## Appendix: Electron-shading voltage of an aluminium comb antenna

### Problem

An aluminium comb antenna lies under photoresist. Its parallel fingers are inlaid flush in an insulating floor, and a long trench in the resist runs centrally above each finger. The bus that joins the fingers is covered by resist. An aluminium pad on an open, flat part of the same wafer serves as the reference. Comb and pad are electrically floating and face the same plasma.

**Data**

- Trench width $w$ = 400 nm, and trench depth from resist top to finger $d$ = 1200 nm.
- Finger width $b$ = 200 nm, finger length $L$ = 0.5 mm, and number of fingers $N$ = 1000.
- Electron temperature in energy units $T_e$ = 3 eV.
- Density at the sheath edge $n_s$ = 10¹¹ cm⁻³.
- Singly charged Cl₂⁺ ions of mass $M$ = 70.9 amu.

**Premises**

1. The sheaths are steady, planar and collisionless. Potentials are constant in time, and $V_s$ is the potential at the sheath edge.
2. At the sheath edge the electrons moving towards the wafer have the velocity distribution of a Maxwellian with density $n_s$ and temperature $T_e$.
3. Ions enter the sheath with density $n_s$ and the Bohm speed $u_B=\sqrt{T_e/M}$. They move vertically and reach the trench floor unshaded.
4. The mouth plane, walls and floor of a trench are assigned the potential $V$ of the finger. The trench interior is therefore field-free and electron paths in it are straight. This potential is prescribed; no separate charge balance is solved for the resist.
5. Walls, floor and metal absorb every electron that strikes them and emit none.
6. Trenches are treated as infinitely long when directions of arrival are counted. The length $L$ enters through the collecting area.
7. The exposed surfaces of comb and pad have the same work function, so the difference between the potentials just outside them is also the voltage between the two metals.

**Questions**

(a) Derive the voltage, relative to the pad, at which a very narrow conductor at the floor centre floats. Evaluate it.

(b) Verify that the sheath still retards electrons, and find the largest aspect ratio for which it does so.

(c) Find the floating voltage of the comb with its finite finger width.

(d) The comb is now clamped to the floating potential of the pad. Find the current that it collects.

(e) To what depth must the trench be limited if the floating comb may rise at most 4 V above the pad?

### Solution

The elementary charge is $e>0$, the electron mass is $m_e$, and the aspect ratio is

$$\alpha=\frac{d}{w}.$$

Here $\alpha$ = 3. The electron temperature expressed as a voltage is $T_e/e$ = 3 V.

#### Electrons behind the retarding sheath

Let $v_z>0$ point towards the wafer. An electron that crosses from $V_s$ to a lower potential $V$ keeps its transverse velocity and loses the kinetic energy $e(V_s-V)$. By Liouville's theorem the distribution function is constant along its path. Hence, at the mouth plane and for all $v_z>0$,

$$f(\mathbf v)=n_s\left(\frac{m_e}{2\pi T_e}\right)^{3/2}\exp\!\left[-\frac{m_ev^2}{2T_e}-\frac{e(V_s-V)}{T_e}\right].$$

This function depends on the speed $v$ but not on the direction within the downward hemisphere. The flux through a horizontal plane is therefore distributed over solid angle as $\cos\vartheta\,d\Omega/\pi$, where $\vartheta$ is measured from the vertical. This is the cosine law. Integrating $v_zf$ over $v_z>0$ gives the total downward flux

$$\Gamma_e(V)=n_s\sqrt{\frac{T_e}{2\pi m_e}}\;\exp\!\left[-\frac{e(V_s-V)}{T_e}\right].\tag{1}$$

The derivation requires $V\le V_s$. For $V>V_s$ every electron gains vertical energy, so small values of $v_z$ are missing at the mouth and the hemisphere is no longer filled isotropically.

#### Fraction that reaches the floor centre

From a point on the floor, let the unit vector $(\ell_x,\ell_y,\ell_z)$ point back along an arriving path, with $x$ across the trench, $y$ along it and $\ell_z=\cos\vartheta>0$ upwards. A path traced back from the centre to the mouth is displaced sideways by $d\,\ell_x/\ell_z$. It comes from the plasma if

$$\frac{|\ell_x|}{\ell_z}<\frac{w}{2d}=\frac1{2\alpha}.$$

With $\ell_z^2=1-\ell_x^2-\ell_y^2$ this condition becomes

$$(1+4\alpha^2)\,\ell_x^2+\ell_y^2<1 .$$

The flux weight is $\cos\vartheta\,d\Omega=d\ell_x\,d\ell_y$. The open directions thus fill an ellipse with semi-axes $1/\sqrt{1+4\alpha^2}$ and 1, whereas an unshaded surface receives the full unit disc of area $\pi$. The ratio of the areas is the transmitted fraction

$$S_c=\frac{1}{\sqrt{1+4\alpha^2}}.\tag{2}$$

For the given trench $S_c$ = 0.164.

#### (a) Floating voltage at the floor centre

The ion flux is $n_su_B$ at both the pad and the floor. A floating conductor receives equal ion and electron fluxes. For the pad at potential $V_o$, and for the narrow conductor at potential $V_c$,

$$\Gamma_e(V_o)=n_su_B,\qquad S_c\,\Gamma_e(V_c)=n_su_B .$$

Dividing the two balances and using (1) gives

$$\exp\!\left[\frac{e(V_c-V_o)}{T_e}\right]=\frac1{S_c}.$$

With (2), the shading voltage is

$$\boxed{\;\Delta V_c=V_c-V_o=\frac{T_e}{2e}\ln(1+4\alpha^2)\;}\tag{3}$$

The sign is positive: the floor must rise in potential to admit more electrons through the sheath and so replace those stopped by the walls. Numerically,

$$\Delta V_c=5.416\ \mathrm{V}.$$

For $\alpha\to0$, equation (3) tends to $2\alpha^2T_e/e$. For $\alpha\to\infty$ it approaches $(T_e/e)\ln(2\alpha)$, so in that limit each doubling of the aspect ratio adds $(T_e/e)\ln2$.

#### (b) Test of the retarding condition

Inserting (1) and $u_B$ into the balance for the pad gives the voltage across its sheath,

$$V_s-V_o=\frac{T_e}{2e}\ln\frac{M}{2\pi m_e}.\tag{4}$$

Its value is 14.9 V. The voltage left to retard electrons above the trench is

$$V_s-V_c=(V_s-V_o)-\Delta V_c ,$$

which equals 9.48 V. It is positive, so the use of (1) is consistent. The condition $V_c\le V_s$, with (3) and (4), reads $1+4\alpha^2\le M/(2\pi m_e)$, or

$$\alpha\le \alpha_{\max}=\frac12\sqrt{\frac{M}{2\pi m_e}-1}.$$

For the stated ion mass $\alpha_{\max}$ = 71.7. The electron temperature cancels from this limit.

Compared with its deep-trench limit $(T_e/e)\ln(2\alpha)$, the full shading voltage (3) is clearly higher at small aspect ratios, but at the $\alpha$ of the given trench it is only 41 mV higher. The plot shows both against $\alpha$ for $T_e$ = 3 eV, together with the sheath voltage (4) of the pad for Cl₂⁺ ions. The gap between $\Delta V_c$ and this line is the voltage left to retard electrons; it has almost closed at the right edge, just short of $\alpha_{\max}$.

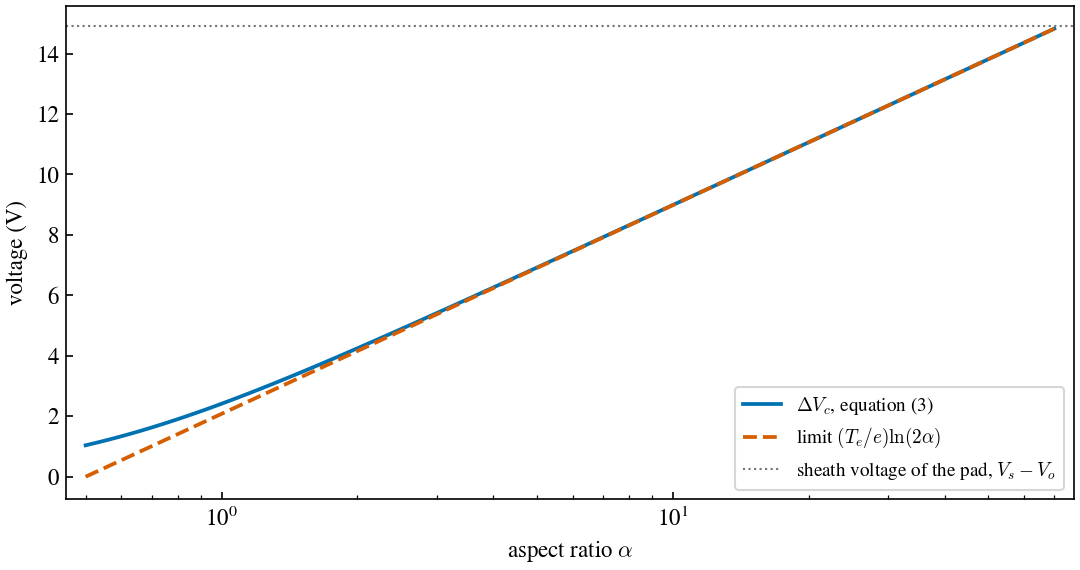

#### (c) Fingers of finite width

At a distance $x$ from the centre line, the mouth extends by $u=w/2-x$ to one side and by $u=w/2+x$ to the other. Each side contributes half an ellipse, whose semi-axis along $\ell_x$ is

$$g(u)=\frac{u}{\sqrt{d^2+u^2}} .$$

The local fraction is therefore

$$S(x)=\tfrac12\left[g\!\left(\tfrac w2-x\right)+g\!\left(\tfrac w2+x\right)\right].$$

A metal finger has a single potential, and its balance involves the electron flux averaged over its width. Both terms of $S(x)$ have the same average over $-b/2<x<b/2$. Since $\sqrt{d^2+u^2}$ is an antiderivative of $g(u)$,

$$S_b=\frac1b\left[\sqrt{d^2+\left(\frac{w+b}{2}\right)^2}-\sqrt{d^2+\left(\frac{w-b}{2}\right)^2}\,\right].\tag{5}$$

The comb then floats above the pad by

$$\Delta V_b=\frac{T_e}{e}\ln\frac1{S_b}.\tag{6}$$

The data give $S_b$ = 0.1639 and $\Delta V_b$ = 5.426 V. This exceeds the centre value by 9.8 mV. The sign of the difference follows from

$$g''(u)=-\frac{3d^2u}{(d^2+u^2)^{5/2}}<0\qquad(u>0).$$

Because $g$ is concave, $S(x)$ is smaller away from the centre line than on it. The voltage $\Delta V_b$ is also smaller than the sheath voltage (4), so electrons remain retarded above the comb.

Every finger satisfies the same balance. The floating voltage is therefore independent of $N$ and $L$.

#### (d) Current of the clamped comb

Let the comb be held at a potential $V\le V_s$, with the trench interiors again at the potential of the finger. Count current from the plasma into the metal as positive. The ion current density is

$$J_i=e\,n_su_B .$$

By (1) and the balance of the pad, the electron flux at the mouth is $n_su_B\exp[e(V-V_o)/T_e]$. The fraction $S_b$ of it reaches the fingers, whose total area is $NLb$. The net current is thus

$$I(V)=J_i\,NLb\left\{1-S_b\exp\!\left[\frac{e(V-V_o)}{T_e}\right]\right\}.\tag{7}$$

It vanishes at $V=V_o+\Delta V_b$, in agreement with (6). At the clamp potential $V=V_o$,

$$I(V_o)=J_i\,NLb\,(1-S_b).$$

The quantities needed are:

- Bohm speed: $u_B$ = 2020 m/s.
- Ion current density: $J_i$ = 32.4 A/m².
- Finger area: $NLb$ = 1.00 × 10⁻⁷ m².

The comb collects $I(V_o)$ = 2.71 × 10⁻⁶ A. This positive current leaves the comb through the clamp. Unlike the floating voltage, it is proportional to $N$ and to $L$.

#### (e) Depth for a prescribed voltage

Let $\Delta V_{\max}$ = 4 V be the permitted rise. Equation (6) fixes the required fraction,

$$S_m=\exp\!\left(-\frac{e\,\Delta V_{\max}}{T_e}\right),$$

with the value 0.264. To solve (5) for $d$, denote its two square roots by $p$ and $q$, in the order in which they appear. Then

$$p-q=bS_m,\qquad p^2-q^2=wb .$$

Division gives $p+q=w/S_m$, hence $p=\tfrac12(w/S_m+bS_m)$. Substitution into $d^2=p^2-(w+b)^2/4$ yields

$$d_{\max}=\frac12\sqrt{\left(1-S_m^2\right)\left(\frac{w^2}{S_m^2}-b^2\right)}.\tag{8}$$

Each $g(u)$ with $u>0$ decreases as $d$ grows, so $S_b$ falls and $\Delta V_b$ rises with depth. Equation (8) is therefore an upper limit on the depth. For the given $w$ and $b$ it is $d_{\max}$ = 726 nm, compared with the original depth of 1200 nm.

### Results

| Quantity | Value |
|---|---|
| Floor-centre voltage above the pad, $\Delta V_c$ | 5.42 V |
| Floating voltage of the comb above the pad, $\Delta V_b$ | 5.43 V |
| Largest aspect ratio with retarded electrons, $\alpha_{\max}$ | 71.7 |
| Current of the comb clamped at $V_o$ | 2.71 × 10⁻⁶ A |
| Largest depth for the permitted voltage, $d_{\max}$ | 726 nm |